# Does a slope of 2 mean the strip's domains grow as discs?

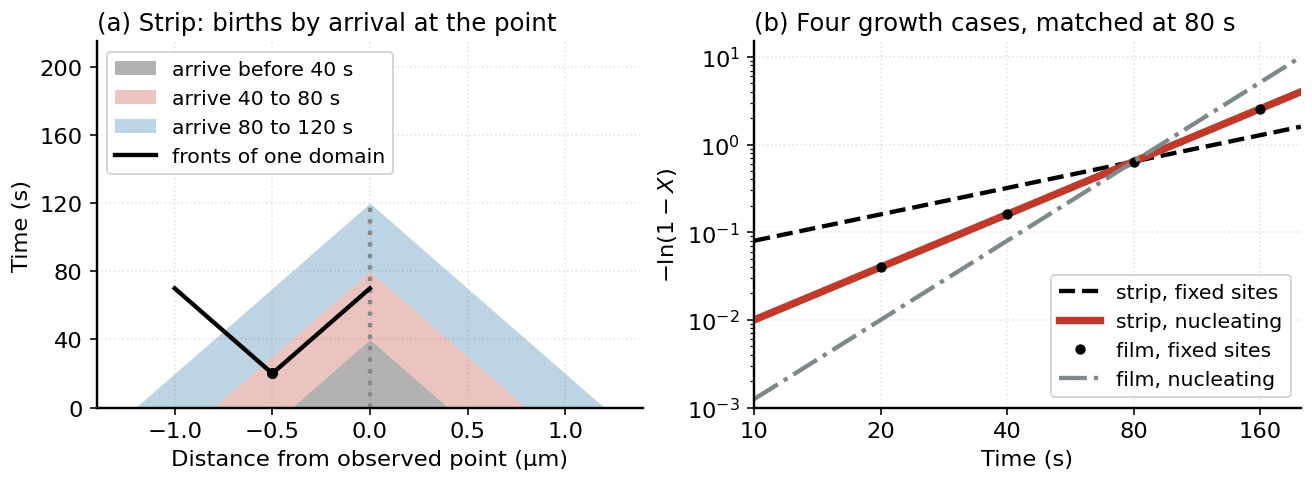

No. You read the black dots lying on the red line in (b) as a sign that the strip's hydride domains spread in two directions. They spread in one. The second power of time comes from births, and (a) shows how.

**1. The black V is a domain.** It is born at the dot and lengthens both ways at a constant $v=0.010$ µm/s. Follow its right arm to the dotted line to find when it reaches the observed point. That time falls within the range given for the colour under the dot.

**2. The triangles are not hydride.** They sort possible births by arrival time. Everything that could have arrived by 80 s lies in the grey and pink regions together.

**3. Area gives the expected number of arrivals.** Births are random, at a constant rate $I=0.010$ µm⁻¹ s⁻¹. For arrivals by 40 s, the grey triangle gives

$$m=I\times\tfrac12(0.8\ \text{µm})(40\ \text{s})=0.16.$$

The chance of no arrival is $e^{-m}$, so the transformed fraction $X$ obeys $-\ln(1-X)=m$. (Births inside existing hydride may be counted too, since their fronts never arrive first.) Check 0.16 against the red line at 40 s, then do the same sum for grey plus pink and compare it with the crossing.

Doubling the time doubles both base and height. The slope of 2 therefore counts one direction of space and one of time.

**4. The other cases follow from the same drawing.** With fixed sites, all active from the start, only the triangle's bottom edge counts. Its length grows as $t$, which gives the dashed line. For a film, add a second spatial direction and the triangle becomes a cone. Its circular base gives the dots, as $t^2$; its volume gives the dash-dotted line, as $t^3$.

The common crossing at 80 s was set by choosing the site densities and the film's nucleation rate. These are ideal models with illustrative inputs, not measurements. But once the strip with nucleation and the film with fixed sites are matched at one time, they agree at all times, so a better fit cannot separate them.

**5. An interrupted run can.** Suppose nucleation stops at 40 s while the fronts keep their speed. Lay a ruler across (a) at that height and discard everything above it. The pink and blue areas left below are equal, 32 µm s each, so $m$ rises by 0.32 in each of the next two 40 s intervals: a straight line in time. The film with fixed sites has no later births to lose and stays on its dots.

That test separates these two constant-speed models. Discs slowed by diffusion, with continuing nucleation, can also give a slope near 2 and then a nearly linear rise after the stop, so you would still want images of the domain shape.